# Incorporation yield of dimethylindium on a model InP(001) surface

## The question and its conventions

**Student:** Trimethylindium arrives on InP(001), and I want to know how much indium stays. Where do we start?

**Lecturer:** With a model. Its first premise is that trimethylindium has already lost one methyl group on the surface, so the adsorbed species is dimethylindium. Two first-order processes compete for it:

$$\mathrm{In(CH_3)_2(ads)}\xrightarrow{k_d}\mathrm{In(CH_3)_2(g)},\qquad \mathrm{In(CH_3)_2(ads)}\xrightarrow{k_r}\mathrm{InCH_3(ads)}+\mathrm{CH_3(g)}.$$

The first is desorption. The second is decomposition, which we take as irreversible, and we take every indium atom that passes through it to end in the film.

**Student:** Then the yield is counted per trimethylindium molecule?

**Lecturer:** Per adsorbed dimethylindium. The yield $Y$ is the fraction of these species that eventually decompose. A species that desorbs counts as lost, even if it could land again later.

**Student:** And the temperature enters through the rate constants?

**Lecturer:** Through Arrhenius laws with prefactors and energies that don't depend on temperature:

$$k_d=A_d\,e^{-E_d/k_BT},\qquad k_r=A_r\,e^{-E_r/k_BT}.$$

Energies are per species, both prefactors are positive, and $T$ is the surface temperature. I write $\Gamma=k_d+k_r$ for the total rate constant. The claim is

$$Y=\frac{1}{1+\dfrac{A_d}{A_r}\exp\!\left(-\dfrac{E_d-E_r}{k_BT}\right)},\qquad T_{1/2}=\frac{E_d-E_r}{k_B\ln(A_d/A_r)},$$

where $T_{1/2}$ is the temperature at which $Y=1/2$, provided that the expression is finite and positive.

**Student:** I'd have guessed $k_r/k_d$ for the yield.

**Lecturer:** That ratio can exceed one, so it can't be a fraction. It will turn up as the odds of decomposition against desorption. We'll derive the claim twice, first by following a population in time, then by asking about the fate of a single species.

## First derivation: following a population

**Lecturer:** Put $N_0$ dimethylindium species on the surface at $t=0$ and add no more. Let $N(t)$ be the mean number still adsorbed, and $N_r(t)$ the mean number that have decomposed. First-order kinetics gives

$$\frac{dN}{dt}=-(k_d+k_r)N=-\Gamma N,\qquad \frac{dN_r}{dt}=k_rN.$$

**Student:** Both processes drain the same $N$, so the rate constants add in the first equation.

**Lecturer:** Yes. Multiply that equation by $e^{\Gamma t}$ and collect terms:

$$\frac{d}{dt}\left(Ne^{\Gamma t}\right)=0\quad\Rightarrow\quad N(t)=N_0e^{-\Gamma t}.$$

Put this into the second equation and integrate from zero, with $N_r(0)=0$:

$$N_r(t)=k_rN_0\int_0^t e^{-\Gamma t'}\,dt'=N_0\,\frac{k_r}{\Gamma}\left(1-e^{-\Gamma t}\right).$$

As $t\to\infty$ the exponential vanishes, because $\Gamma>0$. The yield is therefore

$$Y=\frac{N_r(\infty)}{N_0}=\frac{k_r}{k_r+k_d}.$$

**Student:** A reactor doesn't put everything down at $t=0$. It sends a pulse with some shape, and early arrivals get more time than late ones. Shouldn't the shape matter?

**Lecturer:** Let $S(t)$ be the number of dimethylindium species formed on the surface per unit time. Suppose the surface starts empty and the pulse has finite length. Then

$$\frac{dN}{dt}=S(t)-\Gamma N.$$

Integrate over all times from the start of the pulse. The left side gives $N(\infty)-N(0)$. The second term is zero by premise. The first is zero because $N$ decays as $e^{-\Gamma t}$ once the pulse has ended. So

$$\int_0^\infty S\,dt=\Gamma\int_0^\infty N\,dt,\qquad N_r(\infty)=k_r\int_0^\infty N\,dt=\frac{k_r}{\Gamma}\int_0^\infty S\,dt.$$

The decomposed share of everything supplied is again $k_r/\Gamma$, whatever the pulse shape.

**Student:** And if the supply never stops?

**Lecturer:** For constant $S$ the steady state has $N=S/\Gamma$. Indium is then incorporated at the rate $k_rN=(k_r/\Gamma)S$, which is the same share of the supply.

**Student:** Fine. Now the temperature.

**Lecturer:** Divide numerator and denominator by $k_r$ and insert the Arrhenius laws:

$$Y=\frac{1}{1+k_d/k_r},\qquad \frac{k_d}{k_r}=\frac{A_d\,e^{-E_d/k_BT}}{A_r\,e^{-E_r/k_BT}}=\frac{A_d}{A_r}\exp\!\left(-\frac{E_d-E_r}{k_BT}\right).$$

That is the claimed yield. It equals $1/2$ when $k_d/k_r=1$. Taking the logarithm of this condition gives

$$\ln\frac{A_d}{A_r}=\frac{E_d-E_r}{k_BT},$$

and solving for $T$ gives $T_{1/2}$.

## Second derivation: the fate of one species

**Student:** My trouble with that derivation is that the species sat still. Suppose dimethylindium hops between surface sites before anything happens to it. Each hop might give it another chance to desorb.

**Lecturer:** Then let's put hopping in from the start and drop the population. Take a finite set of sites, numbered $i$. A species on site $i$ hops to site $j$ with rate constant $w_{ij}\ge 0$. On each site it can also desorb with $k_d$ or decompose with $k_r$, and these two are the same on all sites. The process is memoryless: the chance of an event in the next short interval depends on the present site and not on the past.

Let $y_i$ be the probability that a species now on site $i$ eventually decomposes. Look at what can happen in a short interval $\delta$:

| Event | Probability to first order in $\delta$ | Later chance of decomposition |
|---|---|---|
| decomposition | $k_r\delta$ | $1$ |
| desorption | $k_d\delta$ | $0$ |
| hop to site $j$ | $w_{ij}\delta$ | $y_j$ |
| nothing | $1-\Gamma\delta-\sum_jw_{ij}\delta$ | $y_i$ |

**Student:** The last row uses $y_i$ again, because the process has no memory.

**Lecturer:** Right. Add the products of the last two columns:

$$y_i=k_r\delta+\sum_jw_{ij}\delta\,y_j+\Bigl(1-\Gamma\delta-\sum_jw_{ij}\delta\Bigr)y_i+O(\delta^2).$$

Cancel $y_i$ on both sides, divide by $\delta$ and let $\delta\to0$:

$$\Gamma y_i+\sum_jw_{ij}(y_i-y_j)=k_r.$$

There is one such equation for each site, and time has dropped out.

**Student:** I can see a solution. If all $y_i$ are equal, the sum vanishes and $y_i=k_r/\Gamma$. But you haven't shown that the $y_i$ have to be equal.

**Lecturer:** Choose the site where $y_i$ is largest. There every difference $y_i-y_j$ is at least zero, so the sum is at least zero, and the equation gives $\Gamma y_{\max}\le k_r$. Now choose the site where $y_i$ is smallest. There every difference is at most zero, so $\Gamma y_{\min}\ge k_r$. Together,

$$\frac{k_r}{\Gamma}\le y_{\min}\le y_{\max}\le\frac{k_r}{\Gamma}.$$

All the $y_i$ are squeezed onto one value.

**Student:** So a hop gives another chance to desorb, but also another chance to decompose, in the same ratio.

**Lecturer:** That is what the equations say when $k_d$ and $k_r$ are the same on all sites. The hopping rates cancel from the answer.

**Student:** Could the species hop forever and do neither?

**Lecturer:** Let $z_i$ be the probability that it eventually desorbs. The table changes in two entries: desorption now counts $1$ and decomposition counts $0$. The same argument gives $z_i=k_d/\Gamma$. Then $y_i+z_i=1$, so hopping forever has probability zero.

**Student:** Now the odds you promised.

**Lecturer:** Write $Y$ for the common value of the $y_i$. The odds of decomposition against desorption are

$$\frac{Y}{1-Y}=\frac{k_r}{k_d}.$$

This is the ratio you first proposed as the yield. Take its logarithm with the Arrhenius laws:

$$\ln\frac{Y}{1-Y}=\frac{E_d-E_r}{k_BT}-\ln\frac{A_d}{A_r}.$$

The log-odds is a straight line in $1/T$, with slope $(E_d-E_r)/k_B$. Exponentiate and solve for $Y$:

$$\frac{1-Y}{Y}=\frac{A_d}{A_r}\exp\!\left(-\frac{E_d-E_r}{k_BT}\right)\quad\Rightarrow\quad Y=\frac{1}{1+\dfrac{A_d}{A_r}\exp\!\left(-\dfrac{E_d-E_r}{k_BT}\right)}.$$

At $Y=1/2$ the odds are one and the log-odds is zero. The line crosses zero at

$$\frac{1}{T_{1/2}}=\frac{k_B\ln(A_d/A_r)}{E_d-E_r},$$

which is the reciprocal of the claimed temperature.

## What the formula says about heating

**Student:** Suppose desorption has the higher energy, $E_d>E_r$. Heating speeds up decomposition. Why wouldn't it raise the yield?

**Lecturer:** Because the yield is a share, and desorption speeds up by a larger factor. Differentiate the formula:

$$\frac{dY}{dT}=-Y(1-Y)\,\frac{E_d-E_r}{k_BT^2}.$$

Both $Y$ and $1-Y$ are positive, so for $E_d>E_r$ the yield falls as $T$ rises.

Let's put in numbers for the model surface. I assume $A_d$ = 10¹⁵ s⁻¹, $A_r$ = 10¹³ s⁻¹, $E_d$ = 1.9 eV and $E_r$ = 1.6 eV. These four assumed values define a model, so the results below belong to it and are not measured properties of InP.

| $T$ (K) | $k_d$ (s⁻¹) | $k_r$ (s⁻¹) | $1/\Gamma$ (s) | $Y$ |
|---|---|---|---|---|
| 500 | 7.06 × 10⁻⁵ | 7.46 × 10⁻⁴ | 1220 | 0.914 |
| 650 | 1.85 | 3.93 | 0.173 | 0.679 |
| 756 | 215 | 215 | 0.00232 | 0.500 |
| 850 | 5430 | 3260 | 1.15 × 10⁻⁴ | 0.375 |

From 650 K to 850 K, $k_r$ grows by a factor of 830, while $k_d$ grows by a factor of 2930. Each species decomposes or desorbs sooner, and a smaller share decomposes.

**Student:** The first row bothers me. At low temperature almost nothing happens while I wait, yet you print a high yield.

**Lecturer:** The yield refers to the end of the story. For a finite wait, use the first derivation:

$$\frac{N_r(t)}{N_0}=Y\left(1-e^{-\Gamma t}\right).$$

At 500 K and after 10 s, the decomposed fraction is 0.00743, while $Y$ is 0.914. A fraction $e^{-\Gamma t}$ = 0.992 of the species is still adsorbed and undecided. The desorbed fraction has the same time factor:

$$\frac{N_d(t)}{N_0}=(1-Y)\left(1-e^{-\Gamma t}\right).$$

So among the species whose fate is settled, the decomposed share is $Y$ at every $t>0$.

The fraction decomposed after 10 s lies far below the eventual yield $Y$ on a cold surface and merges with it on a hot one. Both are plotted against the surface temperature, with the assumed prefactors and energies of the model held fixed. The finite-wait curve first rises as decomposition gets faster, then joins $Y$ and falls with it through $1/2$ at $T_{1/2}$ = 756 K.

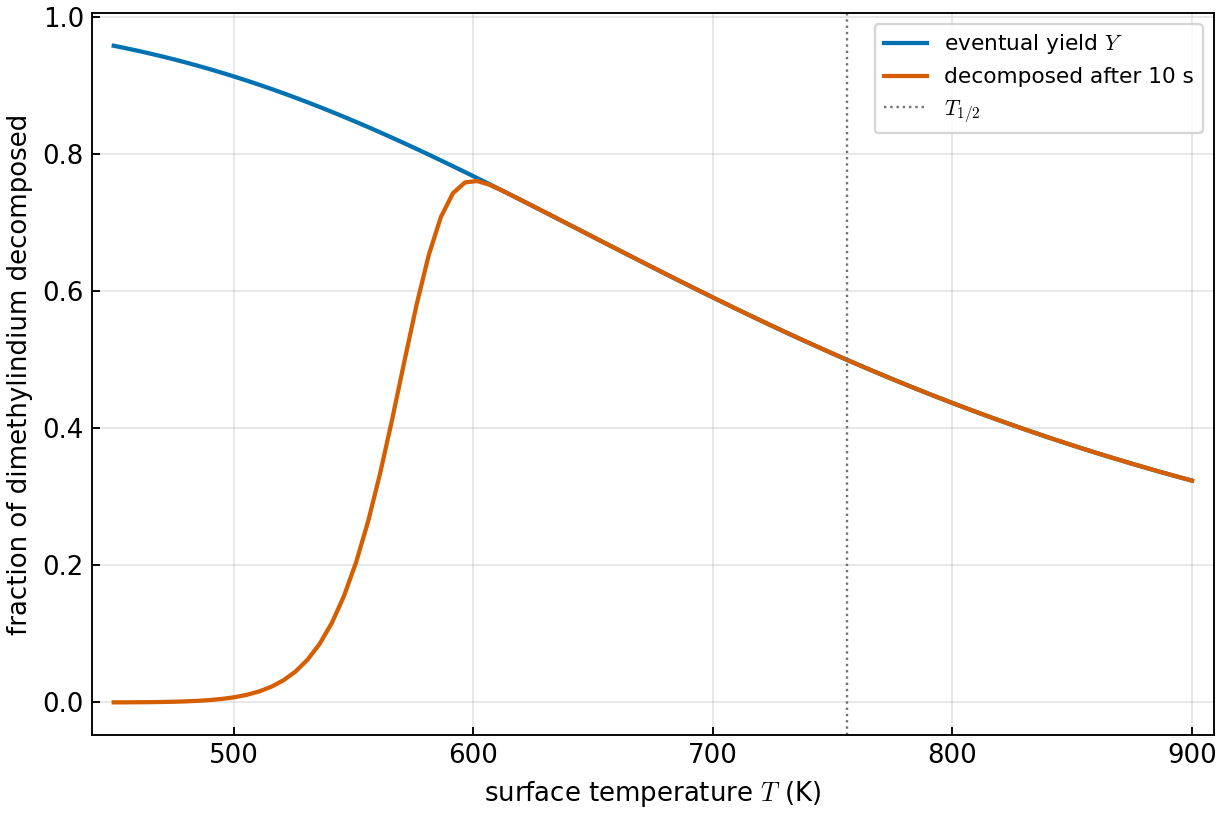

**Student:** The third row is the crossover. How sharply does the yield change there?

**Lecturer:** Set $Y=1/2$ in the derivative and use $(E_d-E_r)/k_BT_{1/2}=\ln(A_d/A_r)$:

$$\left.\frac{dY}{dT}\right|_{T_{1/2}}=-\frac{\ln(A_d/A_r)}{4\,T_{1/2}}.$$

In the model the yield falls there at a rate of 0.00152 per kelvin.

**Student:** Does a crossover have to exist?

**Lecturer:** No. Take $E_d>E_r$. As $T\to0$ the exponential vanishes and $Y\to1$. In the mathematical limit $T\to\infty$ the exponential tends to one and

$$Y\to\frac{1}{1+A_d/A_r}.$$

The yield falls steadily between these limits. It passes $1/2$ if the upper-temperature limit lies below $1/2$, which requires $A_d>A_r$. For $E_d<E_r$ the yield rises from zero towards the same limit, and it passes $1/2$ if $A_d<A_r$. In both cases $E_d-E_r$ and $\ln(A_d/A_r)$ have the same sign, which makes $T_{1/2}$ positive.

**Student:** And if the energies are equal?

**Lecturer:** Then $Y=1/(1+A_d/A_r)$ at all temperatures. It is $1/2$ throughout if the prefactors are equal too, and otherwise it never reaches $1/2$. If the prefactors are equal but the energies differ, $Y$ approaches $1/2$ as $T\to\infty$ without reaching it.

## What each route assumes

**Student:** Both routes end at $k_r/(k_r+k_d)$. Did they just use the same premises in different words?

**Lecturer:** They share some. Both take decomposition as irreversible, and both take a desorbed species as lost. Both use rate constants that don't depend on how many other species are adsorbed. Both hold the temperature fixed while a species is on the surface, and both use the Arrhenius laws with constant $A$ and $E$ for the last step.

**The population route** adds these premises:

- The mean number adsorbed obeys a linear first-order rate equation.
- All adsorbed species share one $k_d$ and one $k_r$, with no account of sites.
- For a pulse, the surface starts empty and the supply ends. For continuous supply, the steady state has been reached.

**The single-species route** adds these:

- Events are memoryless, with finite rate constants.
- The number of sites is finite, so that a largest and a smallest $y_i$ exist.
- Hopping rates may differ from site to site, but $k_d$ and $k_r$ may not.

It needs no supply history and no solution in time.

**Student:** I'll attack the last premise. A step edge could have different rate constants from a terrace.

**Lecturer:** Then give site $i$ its own $k_{d,i}$ and $k_{r,i}$, with positive sum $\Gamma_i$, and define the local yield $Y_i=k_{r,i}/\Gamma_i$. The balance becomes

$$\Gamma_iy_i+\sum_jw_{ij}(y_i-y_j)=k_{r,i}.$$

At the site with the largest $y_i$ we get $y_{\max}\le Y_i$, and at the site with the smallest we get $y_{\min}\ge Y_i$ for that site. So every $y_i$ lies between the smallest and the largest local yield. The single formula is replaced by bounds, and the hopping rates can now affect the value between them.

**Student:** Next, the fixed temperature. What if the surface is heated during the wait?

**Lecturer:** Then $k_r$ and $\Gamma$ depend on time and can't be taken out of the integral in the first route. With $N=N_0\exp(-\int_0^t\Gamma\,dt')$, the yield becomes

$$\frac{N_r(\infty)}{N_0}=\int_0^\infty Y(T(t))\;\Gamma(t)\,e^{-\int_0^t\Gamma\,dt'}\,dt.$$

The factor after $Y$ integrates to one if every species eventually leaves the adsorbed state. The result is then an average of $Y(T)$, weighted by when the species meet their fate.

**Student:** Last one. Suppose a desorbed dimethylindium comes back.

**Lecturer:** Let it return to the same adsorbed state with probability $s<1$ after each desorption. The total yield $Y_{\rm tot}$ then satisfies

$$Y_{\rm tot}=Y+(1-Y)\,s\,Y_{\rm tot}\quad\Rightarrow\quad Y_{\rm tot}=\frac{Y}{1-s(1-Y)}.$$

For $s=0$ this is $Y$. For $s>0$ the denominator is below one, so returns raise the total yield. The formula we derived twice is the yield of one stay on the surface.